STORAGE TIME IN DIODE REVERSE RECOVERY

Premises and conventions
- n⁺p diode. The p-type base fills x ≥ 0, with x = 0 at the edge of the depletion layer and area A.
- n(x,t) is the excess electron density over equilibrium. The base is quasi-neutral and in low injection, with constant diffusivity D and lifetime τ. Electron drift is left out.
- Long base: n → 0 as x → ∞. Diffusion length L = √(Dτ).
- q > 0 is the elementary charge. Current i is positive in the forward direction.
- Ideal one-sided junction: the terminal current equals q times the rate at which electrons enter the base. Hole injection into the emitter, recombination in the depletion layer and changes of its charge are left out.
- For t < 0 a steady current I_F > 0 flows. From t = 0 the circuit holds i = −I_R, with I_R > 0.
- Storage time t_s: the time at which n(0,t) reaches zero. By the law of the junction, n(0,t) ∝ exp(qV/kT) − 1, so the junction voltage V is zero at that moment.

The excess density obeys
  ∂n/∂t = D ∂²n/∂x² − n/τ,  i(t) = −qAD ∂n/∂x at x = 0.

PROBLEM 1. Steady forward state
Find n(x) and the stored charge Q = qA∫₀^∞ n dx for t < 0.

Solution
With ∂n/∂t = 0 the equation reads n″ = n/L². The solution that vanishes at infinity is
  n(x) = n₀ exp(−x/L).
Its slope at the edge is −n₀/L, so I_F = qADn₀/L and
  n₀ = I_F L/(qAD).
The charge is Q = qAn₀L = I_F L²/D = I_F τ.

PROBLEM 2. One pulse of electrons
At t = 0, N electrons enter the empty base at x = 0. Afterwards no current crosses the edge. Show that
  n(x,t) = (N/A) G(x,t),  G = exp(−x²/(4Dt) − t/τ)/√(πDt).

Solution
Write G = g exp(−t/τ), where g = exp(−x²/(4Dt))/√(πDt).
Differentiation gives
  ∂g/∂t = g [x²/(4Dt²) − 1/(2t)],
  D ∂²g/∂x² = g [x²/(4Dt²) − 1/(2t)].
Hence g obeys the diffusion equation without recombination. The factor exp(−t/τ) adds the term −G/τ.
Edge: ∂G/∂x ∝ x vanishes at x = 0, so no current flows there for t > 0.
Number: ∫₀^∞ G dx = exp(−t/τ). The base holds N exp(−t/τ) electrons, which tends to N as t → 0, while G contracts onto x = 0.
All conditions are met.

At the edge itself
  G(0,t) = exp(−t/τ)/√(πDt).

PROBLEM 3. A current step
A constant current I is switched on at t = 0 into an empty base. Find n(0,t).

Solution
During a short time dt′ the current brings in I dt′/q electrons. The equation is linear, so the pulses add. With s = t − t′ as the age of a pulse,
  n(0,t) = (I/(qA)) ∫₀^t exp(−s/τ)/√(πDs) ds.
Substitute s = τy², ds = 2τy dy:
  ∫₀^t … ds = √(τ/D) · (2/√π) ∫₀^√(t/τ) exp(−y²) dy = (L/D) erf√(t/τ).
Therefore
  n(0,t) = (IL/(qAD)) erf√(t/τ).
Check: erf → 1 as t → ∞, which returns the steady edge density of Problem 1.

PROBLEM 4. The storage time
(a) Find n(0,t) after the switch, and t_s.
(b) Confirm the result by following the initial profile directly.

Solution
(a) For t > 0 write the current as
  −I_R = I_F − (I_F + I_R).
The first part continues the steady state. The second is a step of height −(I_F + I_R) that starts at t = 0. Adding the two responses,
  n(0,t) = (L/(qAD)) [I_F − (I_F + I_R) erf√(t/τ)].
The bracket starts at I_F > 0 and falls steadily towards −I_R, so it has one zero:

  erf√(t_s/τ) = I_F/(I_F + I_R).

D and A have dropped out. The ratio t_s/τ depends on the two currents through I_R/I_F alone.

(b) Close the edge to current and let the profile n₀exp(−x/L) spread. A sheet of electrons at x and its mirror image at −x each contribute half of G(x,t) to the density at the edge. Completing the square gives
  n₀ ∫₀^∞ exp(−x/L) G(x,t) dx = n₀ erfc√(t/τ).
The extracted current −I_R adds −(I_R L/(qAD)) erf√(t/τ) by Problem 3. With n₀ = I_F L/(qAD) the sum is
  (L/(qAD)) [I_F − I_F erf√(t/τ) − I_R erf√(t/τ)],
the same as in (a).

Short notation from here on:
  r = I_F/(I_F + I_R),  u = √(t_s/τ),  erf u = r.

PROBLEM 5. Charge left in the base
A simpler estimate sets the end of storage at the moment when the total charge Q is zero. Find that time, t_e, and compare it with t_s.

Solution
Integrate the equation for n over the base and multiply by qA:
  dQ/dt = i − Q/τ.
With i = −I_R and Q(0) = I_F τ,
  Q(t) = τ [(I_F + I_R) exp(−t/τ) − I_R].
If −I_R were held until Q = 0, this would take
  t_e = τ ln(1 + I_F/I_R).

At t_s, use I_R/(I_F + I_R) = 1 − r = erfc u:
  Q(t_s) = τ (I_F + I_R) [exp(−u²) − erfc u].
To find the sign, shift the variable in erfc by u:
  erfc u = exp(−u²) · (2/√π) ∫₀^∞ exp(−s² − 2us) ds.
For u > 0 the integral is smaller than ∫₀^∞ exp(−s²) ds = √π/2. Hence erfc u < exp(−u²) and Q(t_s) > 0.

The edge is empty while the interior still holds charge. As Q(t) falls with time, t_s < t_e.

For I_R = I_F, r = 1/2 and u = 0.477. Then t_s = 0.227 τ, while t_e = 0.693 τ. The charge left at t_s is 59.3 % of the initial I_F τ.

The inequality t_s < t_e, which followed from Q(t_s) > 0, is shown by plotting both times in units of τ against I_R/I_F, the only parameter on which they depend. Both times fall as the reverse current grows, and t_s stays below t_e over the whole range. The gap between the curves widens on the logarithmic scale, so the charge estimate becomes relatively worse towards strong reverse current.

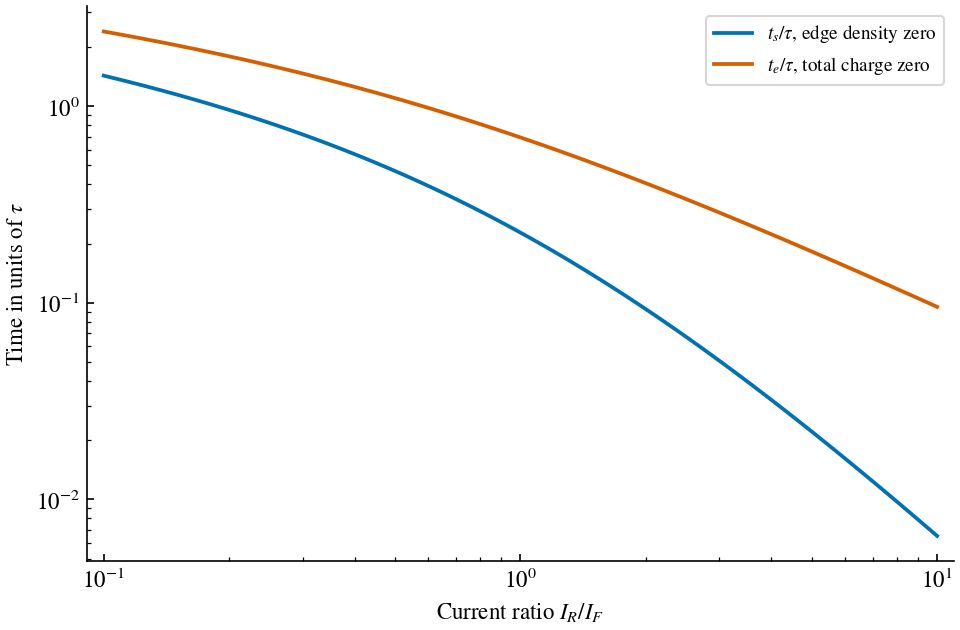

Consequence for a measurement: dividing t_s by ln(1 + I_F/I_R) gives an apparent lifetime
  τ_e = t_s/ln(1 + I_F/I_R) < τ.

PROBLEM 6. Choosing the current ratio
A lifetime is read from τ = t_s/u², with erf u = r.
(a) Find t_s for r → 0, the limit of strong reverse current.
(b) By what factor does a small relative error in r enter τ?

Solution
(a) For small u, erf u = 2u/√π to leading order. Hence u = √π r/2 and
  t_s → (π/4) r² τ.
In the same limit ln(1 + I_F/I_R) = −ln(1 − r) → r, so τ_e/τ → πr/4. The apparent lifetime of Problem 5 tends to zero, although τ is fixed.

(b) From τ = t_s/u²,
  dτ/τ = dt_s/t_s − 2 du/u.
From erf u = r,
  du = (√π/2) exp(u²) dr.
Together
  dτ/τ = dt_s/t_s − K dr/r,  K = √π r exp(u²)/u.
Insert r = erf u = (2u/√π) ∫₀¹ exp(−u²v²) dv:
  K = 2 ∫₀¹ exp[u²(1 − v²)] dv.
The integrand is at least 1 and grows with u. So K starts at 2 for strong reverse current and increases as the reverse current is made weaker.

The choice is a trade: a larger I_R lowers K towards 2 but shortens t_s, which raises dt_s/t_s for a fixed timing error dt_s.

PROBLEM 7. Long-base GaAs diode
A GaAs n⁺p diode at 300 K is switched from I_F = 10 mA. Made-up readings of the storage time are:

  I_R = 5 mA: t_s = 4.70 ns
  I_R = 10 mA: t_s = 2.25 ns
  I_R = 20 mA: t_s = 0.930 ns

Model parameters, all assumed: D = 50 cm²/s, A = 10⁻⁵ cm², base doping N_A = 10¹⁸ cm⁻³, base thickness 60 µm, built-in potential V_bi = 1.4 V.

(a) Find the lifetime under the premises of the ideal diode.
(b) Check low injection and the long base.
(c) The ideal diode leaves out the charge that widens the depletion layer. Bound this charge, and find the direction in which it shifts the lifetime.

Solution
(a) Solve erf u = r for each reading, then form τ = t_s/u². The factor K and the apparent lifetime τ_e are listed for comparison.

  I_R = 5 mA: r = 0.667, u = 0.684, τ = 10.0 ns, K = 2.76, τ_e = 4.28 ns
  I_R = 10 mA: r = 0.500, u = 0.477, τ = 9.89 ns, K = 2.33, τ_e = 3.25 ns
  I_R = 20 mA: r = 0.333, u = 0.305, τ = 10.0 ns, K = 2.13, τ_e = 2.29 ns

The mean is τ = 9.99 ns, and each of the three values lies within 2 % of it. The apparent lifetime τ_e instead falls as I_R rises, as Problem 6 requires for strong reverse current.

An error of 1 % in r would shift the second value of τ by 2.33 %.

(b) With the mean lifetime, L = √(Dτ) = 7.07 µm. The edge density in the forward state is
  n₀ = I_F L/(qAD) = 8.82 × 10¹⁶ cm⁻³,
which is less than one tenth of N_A. Over the thickness of the base, exp(−x/L) falls to 2.05 × 10⁻⁴.

(c) Bound. At zero junction voltage the depletion layer has width W in the base. Integrating Poisson's equation twice for the uniform doping gives V_bi = qN_A W²/(2ε), with ε = ε_r ε₀. The acceptor charge in the layer is
  Q_d = qAN_A W = A √(2qεN_A V_bi).
With ε_r = 12.87 (compiled value, Rakita 2019), Q_d = 7.15 × 10⁻¹² C.
Under forward bias part of this layer is already present, so the charge supplied during storage is less than Q_d. In the second reading the reverse current carries I_R t_s = 2.25 × 10⁻¹¹ C in all. The bound is 31.8 % of that, so it gives no ground for neglecting the depletion charge.

Direction. Let the junction voltage fall throughout storage. The layer then widens and takes a part j(t) ≥ 0 of the reverse current. The current that enters the base is −I_R + j(t), and the edge density becomes
  n(0,t) = (L/(qAD)) [I_F − (I_F + I_R) erf√(t/τ)] + (1/(qA)) ∫₀^t j(t′) G(0,t − t′) dt′.
G is positive, so the last term is positive once the layer has begun to widen. At the ideal storage time the bracket is zero and n(0,t) is still positive. The zero comes later, and t_s/u² exceeds the true τ.

Result: the ideal relation gives τ = 9.99 ns for this model diode. If the readings contain depletion charge, each value t_s/u² is an upper bound on the lifetime.